# The Lorenz number of a gapless band at neutrality

Dear Clara,

To turn the sheet conductance of your graphene into an electronic thermal conductance at the neutrality point, you need the Lorenz number $L=\kappa/(\sigma T)$. It depends on how the scattering varies with energy, and the seven problems below derive that dependence. The last three apply it to graphene with screened charged impurities.

My conventions: the electron charge is $-e$ with $e>0$, energies are counted from the band-touching point, $k_B$ is Boltzmann's constant and $k$ a wave number. The sheet is homogeneous and isotropic, $\kappa$ is the electronic part at zero electric current, and $L_0=(\pi^2/3)(k_B/e)^2$. Scattering is elastic and is described by a relaxation time $\tau(E)$ in the linearised Boltzmann equation.

## Problem 1. From the transport distribution to $S$ and $L$

Let
$$\Xi(E)=\frac1{\mathcal A}\sum_{\text{states}}v_x^2\,\tau\,\delta(E-E_{\text{state}})$$
be the transport distribution of a sheet of area $\mathcal A$, the sum including spin, valleys and both bands. Express $\sigma$, the Seebeck coefficient $S$ and $\kappa$ through $\Xi$. What follows if $\Xi$ is even in $E$ and $\mu=0$?

**Solution.** In a field $\mathcal E$ and a temperature gradient $\nabla T$ along $x$, at uniform $\mu$, the deviation from the Fermi function $f$ is
$$\delta f=\tau\left(-\frac{\partial f}{\partial E}\right)v_x\left[-e\mathcal E-\frac{E-\mu}{T}\nabla T\right].$$
Define
$$A_n=\int_{-\infty}^{\infty}\Xi(E)\,(E-\mu)^n\left(-\frac{\partial f}{\partial E}\right)dE .$$
Weighting $\delta f$ with $-ev_x$ gives the electric current density $J$, and weighting it with $(E-\mu)v_x$ gives the heat current density $Q$:
$$J=e^2A_0\,\mathcal E+\frac eT A_1\nabla T,\qquad Q=-eA_1\,\mathcal E-\frac1T A_2\nabla T .$$
Hence $\sigma=e^2A_0$. Setting $J=0$ and defining $S$ by $\mathcal E=S\nabla T$ gives
$$S=-\frac{A_1}{eTA_0},\qquad \kappa=\frac1T\left(A_2-\frac{A_1^2}{A_0}\right).$$
At $\mu=0$ the factor $-\partial f/\partial E$ is even in $E$. If $\Xi$ is even too, the integrand of $A_1$ is odd, so $A_1=0$ and
$$S=0,\qquad L=\frac{A_2}{e^2T^2A_0}.$$
With $x=E/k_BT$ and the thermal weight
$$w(x)=\frac{1}{4\cosh^2(x/2)},$$
this reads
$$L=\left(\frac{k_B}{e}\right)^2\frac{\int x^2\,\Xi\,w\,dx}{\int\Xi\,w\,dx}.$$
The Lorenz number at neutrality is thus the mean of $x^2$ under the weight $\Xi w$, in units of $(k_B/e)^2$. A $\Xi$ that favours large $|E|$ raises it.

## Problem 2. The thermal moments

Evaluate
$$M_p=\int_{-\infty}^{\infty}|x|^p\,w(x)\,dx,\qquad p\ge0 .$$

**Solution.** The weight is $w=-\frac{d}{dx}\frac{1}{e^x+1}$. For $p>0$, evenness and one integration by parts give
$$M_p=2p\int_0^\infty\frac{x^{p-1}}{e^x+1}\,dx ,$$
since the boundary terms vanish. For $x>0$ the geometric series is
$$\frac1{e^x+1}=\sum_{n=1}^{N}(-1)^{n-1}e^{-nx}+R_N(x),\qquad |R_N|\le e^{-(N+1)x}.$$
The remainder contributes at most $\Gamma(p)/(N+1)^p$ to the integral, which tends to zero. The terms can therefore be integrated one by one:
$$M_p=2p\,\Gamma(p)\sum_{n=1}^\infty\frac{(-1)^{n-1}}{n^p}=2\,\Gamma(p+1)\,\eta(p),$$
where $\eta$ is the Dirichlet eta function.

For $p=0$ the integral is elementary, $M_0=1$. Because $M_p$ is continuous at $p=0$, the formula extends to that point with $\eta(0)=1/2$.

For $p>1$, separating odd and even $n$ gives $\eta(p)=(1-2^{1-p})\,\zeta(p)$. The values needed below are
$$\eta(1)=\ln2,\quad \eta(2)=\frac{\pi^2}{12},\quad \eta(3)=\frac34\zeta(3),\quad \eta(4)=\frac78\cdot\frac{\pi^4}{90}.$$

## Problem 3. A power law for $\Xi$

Find $L$ at $\mu=0$ for $\Xi=C|E|^s$ with $C>0$ and $s\ge0$, and evaluate it for $s=0,1,2$.

**Solution.** The constant $C$ and the powers of $k_BT$ cancel, leaving a ratio of two moments:
$$L=\left(\frac{k_B}{e}\right)^2\frac{M_{s+2}}{M_s}=\left(\frac{k_B}{e}\right)^2(s+1)(s+2)\,\frac{\eta(s+2)}{\eta(s)} .$$
The factor $(s+1)(s+2)$ is $\Gamma(s+3)/\Gamma(s+1)$. The three cases are:

| $s$ | $L\,(e/k_B)^2$ | $L/L_0$ |
|---|---|---|
| 0 | $\pi^2/3$ | 1 |
| 1 | $9\zeta(3)/(2\ln2)$ | 2.37 |
| 2 | $7\pi^2/5$ | 21/5 |

In all three cases $S=0$, because $\Xi$ is even. The excess over $L_0$ therefore comes from the energy dependence of $\Xi$ across the thermal window.

## Problem 4. Bounds when $\Xi$ is no power law

Screening will give us a $\Xi$ that is no pure power. Suppose $\Xi$ is even and positive for $E\neq0$, does not decrease with $|E|$, and $\Xi/E^2$ does not increase with $|E|$. Show that at $\mu=0$
$$L_0\le L\le\frac{21}{5}L_0 .$$

**Solution.** Let $\langle\cdot\rangle$ be the average over any normalised positive weight $\rho(x)$, and let $h$ be a function that does not decrease with $|x|$. Then
$$\langle x^2h\rangle-\langle x^2\rangle\langle h\rangle=\frac12\iint\rho(x)\rho(x')\,(x^2-x'^2)\,[h(x)-h(x')]\,dx\,dx'\ge0,$$
because the two brackets never have opposite signs. If $h>0$, division by $\langle h\rangle$ shows that multiplying a weight by $h$ cannot lower the mean of $x^2$.

*Lower bound.* Start from the weight $w$, whose mean of $x^2$ is $\pi^2/3$, and take $h=\Xi$. The mean under $\Xi w$ is at least as large, so $L\ge L_0$.

*Upper bound.* Start from the normalised weight $\Xi w$ and take $h=x^2/\Xi$, which does not decrease by assumption. The new weight is proportional to $x^2w$, the case $s=2$ of Problem 3. Its mean of $x^2$ is $7\pi^2/5$, so $L\le\frac{21}5L_0$.

Both inequalities are strict when the respective $h$ is not constant.

## Problem 5. Graphene with screened charged impurities

Take the Dirac bands $E=\pm\hbar vk$ with two spins and two valleys. Impurities of charge $\pm e$ lie in the plane at random, uncorrelated positions with areal density $n_i$. They scatter within a valley, and we treat them to lowest order in their screened potential energy, whose magnitude is
$$|V(q)|=\frac{e^2}{2\varepsilon_0\varepsilon_r\,(q+q_s)}=\frac{2\pi\hbar v\alpha}{q+q_s},\qquad \alpha=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r\hbar v}.$$
Here $\varepsilon_r$ is the mean relative permittivity of the two half-spaces around the sheet, and $q_s$ is a screening wave number. Find $\tau$ and $\Xi$.

**Solution.** Elastic scattering through an angle $\theta$ transfers $q=2k\sin(\theta/2)$. The spinors $(1,e^{i\theta})/\sqrt2$ and $(1,1)/\sqrt2$ have the squared overlap $\cos^2(\theta/2)$. Fermi's golden rule with the momentum-loss factor $1-\cos\theta$ gives
$$\frac1\tau=\frac{n_ik}{2\pi\hbar^2v}\int_0^{2\pi}|V(q)|^2\cos^2\frac\theta2\,(1-\cos\theta)\,d\theta .$$
Now use $1-\cos\theta=2\sin^2(\theta/2)$ and set $\varphi=\theta/2$. The integrand is symmetric about $\varphi=\pi/2$, so
$$\frac1\tau=\frac{4\pi\alpha^2vn_i}{k}\,g\!\left(\frac{q_s}{2k}\right),\qquad g(y)=\int_0^{\pi/2}\frac{\sin^2\varphi\cos^2\varphi}{(\sin\varphi+y)^2}\,d\varphi .$$
The density of states per area is
$$D(E)=\frac{2|E|}{\pi\hbar^2v^2},$$
and the angular average of $v_x^2$ is $v^2/2$. Therefore
$$\Xi=\frac{v^2}{2}\,\tau D=\frac{|E|\,\tau}{\pi\hbar^2}=\frac{E^2}{4\pi^2\hbar^3v^2\alpha^2n_i\,g(q_s/2k)} .$$
Two limits follow at fixed $q_s$:

- For $k\gg q_s$, $g\to\pi/4$. Then $\tau\propto|E|$ and $\Xi\propto E^2$, which is $s=2$.
- For $k\ll q_s$, $g(y)\to\pi/(16y^2)\propto k^2$. Then $\tau\propto1/|E|$ and $\Xi$ is constant, which is $s=0$.

Which limit governs your sample depends on $q_s$ in relation to the thermal wave number $k_BT/(\hbar v)$.

## Problem 6. Screening at the neutrality point

Let the carriers of the sheet screen the impurities by their static long-wavelength response, used at every $q$. Find $q_s$ at $\mu=0$, and show that $L$ depends on neither temperature nor impurity density.

**Solution.** A potential energy $U$ changes the electron density by $-(\partial n/\partial\mu)U$, where $n$ counts electrons minus holes. The bare interaction $e^2/(2\varepsilon_0\varepsilon_rq)$ is then divided by
$$1+\frac{e^2}{2\varepsilon_0\varepsilon_rq}\,\frac{\partial n}{\partial\mu}.$$
This reproduces the form of $V(q)$ in Problem 5, with
$$q_s=\frac{e^2}{2\varepsilon_0\varepsilon_r}\frac{\partial n}{\partial\mu}=2\pi\hbar v\alpha\,\frac{\partial n}{\partial\mu}.$$
The response at neutrality is a moment from Problem 2:
$$\frac{\partial n}{\partial\mu}=\int D\left(-\frac{\partial f}{\partial E}\right)dE=\frac{2k_BT}{\pi\hbar^2v^2}\,M_1=\frac{4\ln2\;k_BT}{\pi\hbar^2v^2}.$$
So
$$q_s=8\ln2\;\alpha\,\frac{k_BT}{\hbar v},\qquad \frac{q_s}{2k}=\frac a{|x|},\qquad a=4\ln2\;\alpha .$$
The screening wave number and the thermal wave number grow together, and temperature drops out of their ratio. With
$$G_a(x)=\int_0^{\pi/2}\frac{\sin^2\varphi\cos^2\varphi}{(|x|\sin\varphi+a)^2}\,d\varphi=\frac{g(a/|x|)}{x^2}$$
the transport distribution becomes
$$\Xi=\frac{(k_BT)^2}{4\pi^2\hbar^3v^2\alpha^2n_i}\,\frac1{G_a(x)} .$$
The prefactor cancels in the Lorenz number:
$$L=\left(\frac{k_B}e\right)^2\frac{\int x^2\,w/G_a\,dx}{\int w/G_a\,dx}.$$
This depends on $\alpha$ alone, through $a$.

The conditions of Problem 4 hold. $G_a$ falls with $|x|$, so $\Xi$ rises. The product $x^2G_a=g(a/|x|)$ rises with $|x|$, so $\Xi/E^2$ falls. Neither is constant, and for every $\alpha>0$
$$L_0<L<\frac{21}5L_0 .$$
The ends are reached as limits. For $\alpha\to0$, $1/G_a\to4x^2/\pi$ and $L\to\frac{21}5L_0$. For $\alpha\to\infty$, $1/(a^2G_a)\to16/\pi$ and $L\to L_0$. The limits may be taken under the integrals. For $a\le1$ the function $1/G_a$ stays below $1/G_1$, and for $a\ge1$ so does $1/(a^2G_a)$; the bound $1/G_1$ grows no faster than $x^2$ at large $|x|$, so it is integrable with the weights $w$ and $x^2w$.

## Problem 7. Numbers for your sheet

Take an assumed band velocity $v$ of 10⁶ m/s, assumed mean permittivities $\varepsilon_r$ of 1, 2.5 and 10, and an assumed impurity density $n_i$ of 5 × 10¹⁰ cm⁻². Find $L$ for each permittivity. For the middle one, find $\sigma$ and $\kappa$ at 300 K.

**Solution.** Numerical integration of the last formula for $L$ gives:

| $\varepsilon_r$ | $\alpha$ | $L/L_0$ |
|---|---|---|
| 1 | 2.19 | 1.39 |
| 2.5 | 0.875 | 1.84 |
| 10 | 0.219 | 2.86 |

Among these three model sheets, the one with the weakest coupling has the largest Lorenz number, and all three values lie between the bounds of Problem 4.

The weaker the coupling, the lower the energy at which the transport distribution leaves its plateau and starts to rise. The curves show $\Xi(E)/\Xi(0)$ at neutrality against $|E|/k_BT$ for the three permittivities, with $v$ fixed at 10⁶ m/s, and the vertical line marks $|E|=k_BT$.

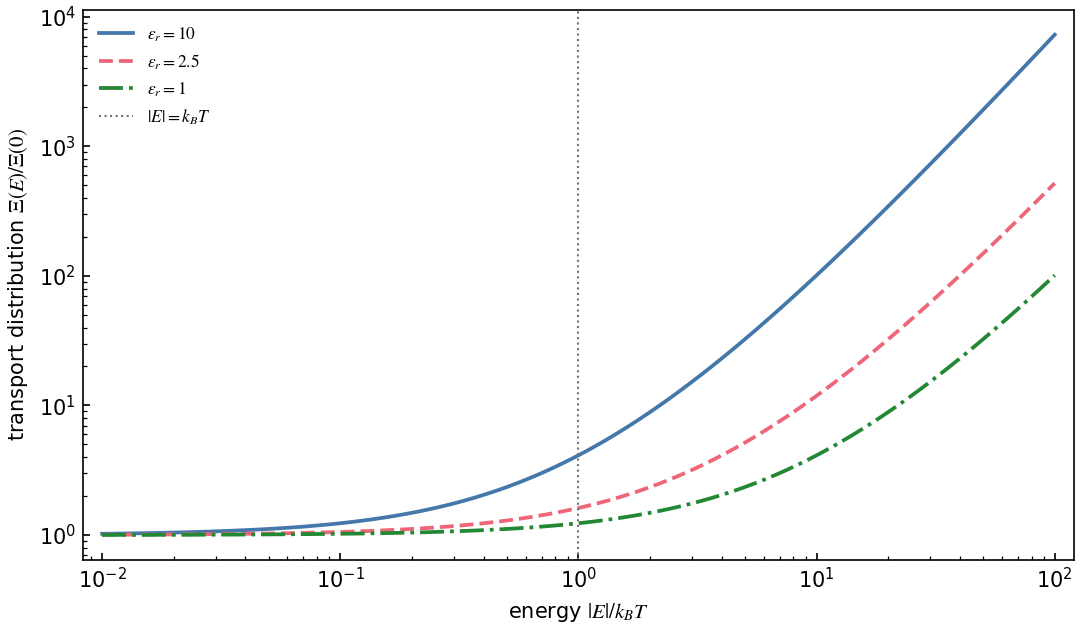

For the conductance, insert $\Xi$ into $\sigma=e^2A_0$:
$$\sigma=\frac{e^2}{\hbar}\,\frac{1}{4\pi^2\alpha^2n_i}\left(\frac{k_BT}{\hbar v}\right)^2\int_{-\infty}^{\infty}\frac{w}{G_a}\,dx .$$
For the middle permittivity this is 0.00146 S per square. The Lorenz number is 4.49 × 10⁻⁸ V²/K², and the thermal sheet conductance is
$$\kappa=L\sigma T ,$$
which amounts to 1.96 × 10⁻⁸ W/K per square. Had you inserted $L_0$ for $L$, you would have obtained 1.07 × 10⁻⁸ W/K, too small by the factor 1.84.

One premise can be checked inside the model. The Boltzmann equation requires $k\ell=|E|\tau/\hbar$ to exceed one, where $\ell=v\tau$ is the mean free path. Since $k\ell=\pi\hbar\,\Xi$ and $\Xi$ rises with $|E|$, the smallest value is approached at $E\to0$, where $G_a(0)=\pi/(16a^2)$:
$$(k\ell)_{\min}=\frac{64\,(\ln2)^2}{\pi^2n_i}\left(\frac{k_BT}{\hbar v}\right)^2 .$$
For the assumed density this is 9.61, so the condition is met at every energy.

You can test the model by changing the temperature at neutrality. With $v$, $\varepsilon_r$ and $n_i$ fixed, it predicts $\sigma\propto T^2$ and $\kappa\propto T^3$, while $\kappa/(\sigma T)$ stays constant at a value between $L_0$ and $\frac{21}5L_0$ set by $\alpha$. These predictions rest on the premises used above: $\mu=0$ throughout the sheet, elastic scattering by in-plane charged impurities to lowest order, and static long-wavelength screening.